# Fano line shape and absorption limits of a silicon grating mirror at 1550 nm

A guided resonance in a high-contrast grating interferes with light that crosses the grating directly. Energy conservation and time reversal fix how the two paths combine. For a lossless resonance with amplitude decay rate $\gamma$ and port couplings $d$,

$$d^\dagger d=2\gamma,\qquad C\,d^*=-d,\qquad S=C+\frac{d\,d^{T}}{i(\omega-\omega_0)+\gamma}.$$

For a mirror-symmetric two-port with a partly transmitting background, the transmittance reaches both 0 and 1. With an absorption rate $\gamma_a$, the peak absorptance is $4\gamma\gamma_a/(\gamma+\gamma_a)^2$ for one port. For a symmetric two-port lit from one side it is half of that, so at most 1/2.

## Setting and conventions

The model is a suspended silicon grating in surroundings of refractive index 1, at normal incidence, with one linear polarization that the grating preserves. Its assumed period is $\Lambda=$ 700 nm. Diffraction order $m$ would need $\sin\theta=m\lambda/\Lambda$. For $\Lambda<\lambda$ no order with $m\neq0$ propagates, which leaves one port above the grating and one below.

A photon at 1550 nm carries 0.800 eV, less than the compiled silicon gap of 1.12 eV (300 K; Wing 2021). One photon alone therefore cannot lift an electron across the gap. The derivations start from a lossless grating and add absorption afterwards.

Fields vary as $e^{+i\omega t}$. The vectors $s_+$ and $s_-$ hold the incoming and outgoing wave amplitudes, scaled so that $|s|^2$ is power. The matrix $S$ is defined by $s_-=Ss_+$, and $C$ describes the direct path. A star denotes complex conjugation, $T$ as a superscript transposition, and a dagger both. We write $\delta=\omega-\omega_0$ and $x=\delta/\gamma$.

## Derivation 1: energy balance of a mode amplitude

**Equations.** Let $|a|^2$ be the energy stored in the mode. With unknown input couplings $\kappa$,

$$\dot a=(i\omega_0-\gamma)a+\kappa^T s_+,\qquad s_-=Cs_++d\,a .$$

**Energy conservation.** The stored energy changes at the rate $s_+^\dagger s_+-s_-^\dagger s_-$. Inserting both equations gives

$$-2\gamma|a|^2+2\,\mathrm{Re}(a^*\kappa^Ts_+)=s_+^\dagger(I-C^\dagger C)s_+-d^\dagger d\,|a|^2-2\,\mathrm{Re}(a^*d^\dagger Cs_+).$$

At any instant $a$ and $s_+$ can be chosen independently, so the terms match separately:

$$d^\dagger d=2\gamma,\qquad C^\dagger C=I,\qquad \kappa^T=-d^\dagger C .$$

**Time reversal.** Let the mode decay without input, so that $s_-=d\,a$. The reversed motion has amplitude $a'(t)=a^*(-t)$, input $d^*a'$ and no output. The output equation then reads $0=Cd^*a'+d\,a'$, hence

$$C\,d^*=-d .$$

Far from resonance $a\to0$ and $s_-=Cs_+$. Reversal sends $s_-^*$ in and $s_+^*$ out, so $CC^*=I$. Together with $C^\dagger C=I$ this gives $C^T=C$. Therefore $\kappa=-C^Td^*=-Cd^*=d$. The steady state $a=d^Ts_+/(i\delta+\gamma)$ yields the stated $S$.

**Mirror symmetry.** Both ports now see the same structure. Unitarity and symmetry allow

$$C=e^{i\varphi}\begin{pmatrix}r&it\\it&r\end{pmatrix},\qquad r,t\ \text{real},\quad r^2+t^2=1 .$$

A nondegenerate mode is even ($\sigma=+1$) or odd ($\sigma=-1$), so $d=d_1(1,\sigma)^T$ with $|d_1|^2=\gamma$. The first row of $Cd^*=-d$ gives $d_1^2=-\gamma e^{i\varphi}(r+i\sigma t)$. Then

$$S_{21}=e^{i\varphi}\left[it-\frac{\sigma r+it}{1+ix}\right]=-e^{i\varphi}\frac{tx+\sigma r}{1+ix},$$

$$T=\frac{(tx+\sigma r)^2}{1+x^2}=t^2\frac{(x+q)^2}{1+x^2},\qquad q=\frac{\sigma r}{t}.$$

The second form needs $t\neq0$. In the same way $R=|S_{11}|^2=(rx-\sigma t)^2/(1+x^2)$, and $R+T=1$. For $rt\neq0$, $T=0$ at $x=-q$ and $T=1$ at $x=1/q$. These frequencies lie $\gamma/|rt|$ apart, which is at least $2\gamma$ because $|rt|\le1/2$.

**Absorption.** Replace $\gamma$ by $\gamma+\gamma_a$ in the equation for $\dot a$, keeping $C$, $d$ and $\omega_0$. The absorbed power is $2\gamma_a|a|^2$, so

$$A=\frac{2\gamma_a\,|d^Ts_+|^2}{[\delta^2+(\gamma+\gamma_a)^2]\,s_+^\dagger s_+}.$$

One port has $|d|^2=2\gamma$, whereas one-sided input to the symmetric two-port meets $|d_1|^2=\gamma$. At $\delta=0$,

$$A_1=\frac{4\gamma\gamma_a}{(\gamma+\gamma_a)^2},\qquad A_2=\frac{2\gamma\gamma_a}{(\gamma+\gamma_a)^2}.$$

Since $(\gamma-\gamma_a)^2\ge0$, we have $4\gamma\gamma_a\le(\gamma+\gamma_a)^2$. Hence $A_1\le1$ and $A_2\le1/2$, with equality at $\gamma_a=\gamma$.

## Derivation 2: one pole in a unitary scattering matrix

**Starting form.** This route uses neither a mode amplitude nor a stored energy. Let

$$S(\omega)=C+\frac{M}{i\delta+\gamma},$$

with constant $C$ and a constant, nonzero $M$ of rank one. Reciprocity makes $S$ symmetric at every frequency, so $C$ and $M$ are symmetric. A symmetric complex matrix of rank one can be written $M=d\,d^T$.

**Unitarity.** Require $S^\dagger S=I$ at every real $\delta$. The limit $\delta\to\infty$ gives $C^\dagger C=I$. Multiplying the remainder by $\delta^2+\gamma^2$ gives

$$(\gamma-i\delta)\,C^\dagger M+(\gamma+i\delta)\,M^\dagger C+M^\dagger M=0 .$$

The term linear in $\delta$ requires $C^\dagger M=M^\dagger C$. The constant term then gives $2\gamma C^\dagger M=-M^\dagger M$. With $M=d\,d^T$,

$$C^\dagger d=-\frac{d^\dagger d}{2\gamma}\,d^* .$$

A unitary matrix preserves length, so $d^\dagger d=2\gamma$. What remains is $C^\dagger d=-d^*$, or $Cd^*=-d$. Both constraints have been recovered.

**Parity channels.** Mirror symmetry leaves $d\,d^T$ unchanged when the ports are exchanged, so $d$ is even or odd. The even and odd inputs are therefore eigenvectors of $S$. Let $c$ and $c'$ be the eigenvalues of $C$ for the resonant and the other parity, with $|c|=|c'|=1$. The constraint gives $d_1^2=-c\gamma$, and

$$s_{\rm res}=c+\frac{2d_1^2}{i\delta+\gamma}=c\,\frac{i\delta-\gamma}{i\delta+\gamma}=-c\,e^{-2i\psi},\qquad \psi=\arctan x .$$

The other channel keeps $c'=c\,e^{2i\eta}$. The transmitted amplitude is half the difference of the two eigenvalues, up to a sign:

$$T=\tfrac14\left|e^{-2i\psi}+e^{2i\eta}\right|^2=\cos^2(\psi+\eta)=\frac{(\cos\eta-x\sin\eta)^2}{1+x^2}.$$

Setting $r=\cos\eta$ and $\sigma t=-\sin\eta$ reproduces the first derivation. As $\omega$ sweeps the resonance, $\psi$ covers an open interval of length $\pi$. The squared cosine therefore passes through both 0 and 1, provided that the background transmittance $\sin^2\eta$ is neither 0 nor 1.

**Absorption.** An added decay rate moves the pole, so $i\delta$ becomes $i\delta+\gamma_a$ in the resonant term. The resonant channel then absorbs

$$1-|s_{\rm res}|^2=1-\frac{\delta^2+(\gamma_a-\gamma)^2}{\delta^2+(\gamma_a+\gamma)^2}=\frac{4\gamma\gamma_a}{\delta^2+(\gamma+\gamma_a)^2}.$$

A single port is just such a channel, which gives $A_1$. One-sided input to the two-port puts half its power into each parity, and the nonresonant half is not absorbed. This gives $A_2=A_1/2\le1/2$. Input from both sides with the parity of the mode puts all power into the resonant channel and restores $A_1$.

## Worked example: placing the mirror wavelength

Take an even mode with positive $r$ and $t$. The assumed background transmittance is $t^2=$ 0.36, the assumed radiative quality factor is $Q=\omega_0/(2\gamma)=$ 100, and the assumed absorptive one is $Q_a=\omega_0/(2\gamma_a)=$ 1000. The lossless transmission zero is to lie at $\lambda_m=$ 1550 nm.

From $\omega_m=\omega_0-q\gamma$, the resonance wavelength must be $\lambda_0=\lambda_m[1-q/(2Q)]$. Full transmission follows at $\lambda_1=\lambda_0/[1+1/(2Qq)]$.

With absorption, let $y=\gamma_a/\gamma=Q/Q_a$. At $x=-q$,

$$R_m=\left|r-\frac{r+it}{1+y-iq}\right|^2,\qquad A_m=\frac{2y}{q^2+(1+y)^2}.$$

| Quantity of the model | Value |
|---|---|
| Fano parameter $q$ | 1.33 |
| Resonance wavelength $\lambda_0$ | 1539.7 nm |
| Lossless full transmission $\lambda_1$ | 1533.9 nm |
| Reflectance at $\lambda_m$ with absorption | 0.932 |
| Absorptance at $\lambda_m$, one-sided input | 0.0669 |
| Absorptance at $\lambda_0$, one-sided input | 0.165 |
| One-port peak with the same $\gamma$, $\gamma_a$ | 0.331 |

For full reflection in the lossless model, the transmission zero, not the resonance, must lie at the laser wavelength. With the assumed absorption, the grating absorbs less at $\lambda_m$ than at $\lambda_0$.

The plot below shows the lossless transmittance, and the reflectance and absorptance with absorption, for one-sided input with $t^2=$ 0.36, $Q=$ 100 and $Q_a=$ 1000. The lossless transmittance rises to 1 on the short-wavelength side of $\lambda_0$ and vanishes at $\lambda_m$. The absorptance peaks at $\lambda_0$ and has fallen to 0.0669 at $\lambda_m$.

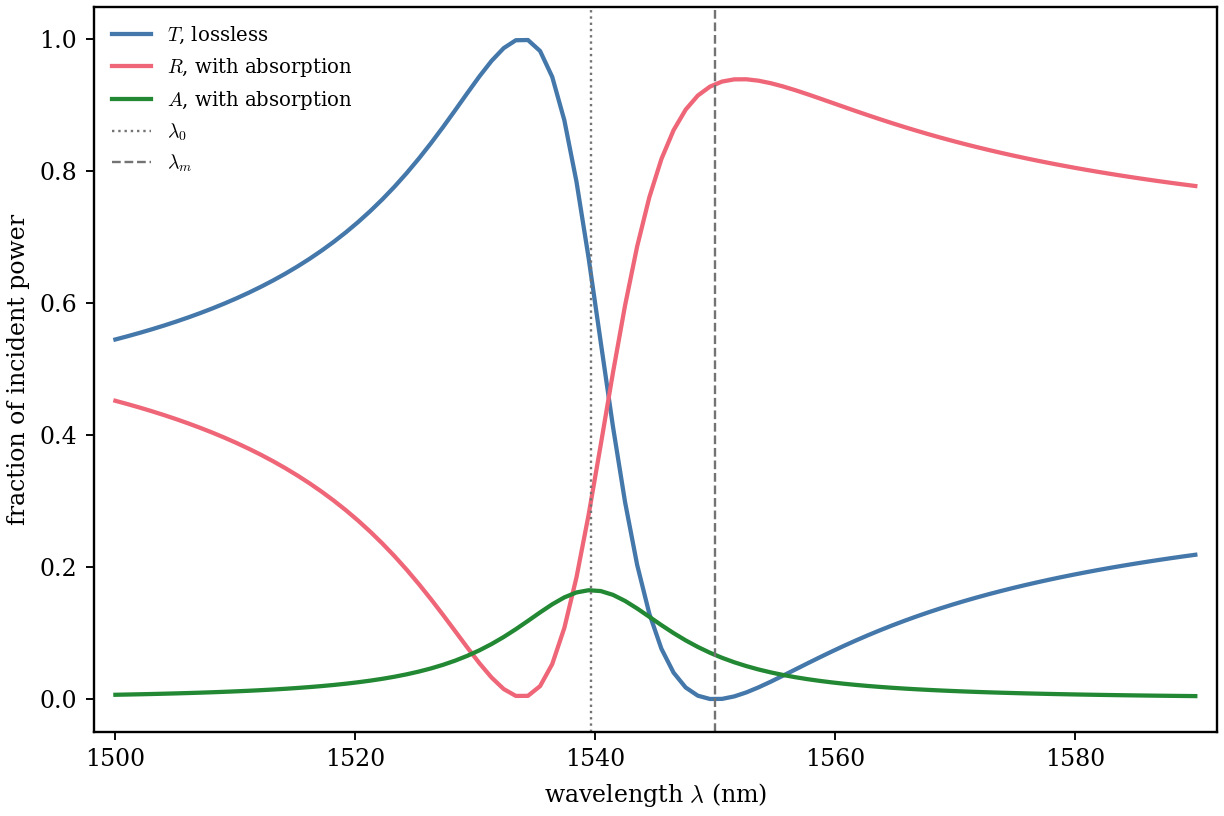

## What each route assumes

**Both routes** take one nondegenerate resonance, with $C$, $d$, $\gamma$ and $\omega_0$ independent of frequency. The constraints hold for the lossless system. The Fano formula adds mirror symmetry between two ports. The absorption formulas add a rate $\gamma_a$ that leaves $C$, $d$ and $\omega_0$ unchanged.

**Derivation 1** assumes a linear equation of motion for $a$, a stored energy $|a|^2$, and an energy balance at every instant. Time-reversal symmetry then supplies $Cd^*=-d$ and the equality of input and output couplings.

**Derivation 2** assumes a scattering matrix with a constant background and one pole of rank one. It requires unitarity at real frequencies and reciprocity. The constraints then follow by matching powers of $\delta$, without an equation of motion.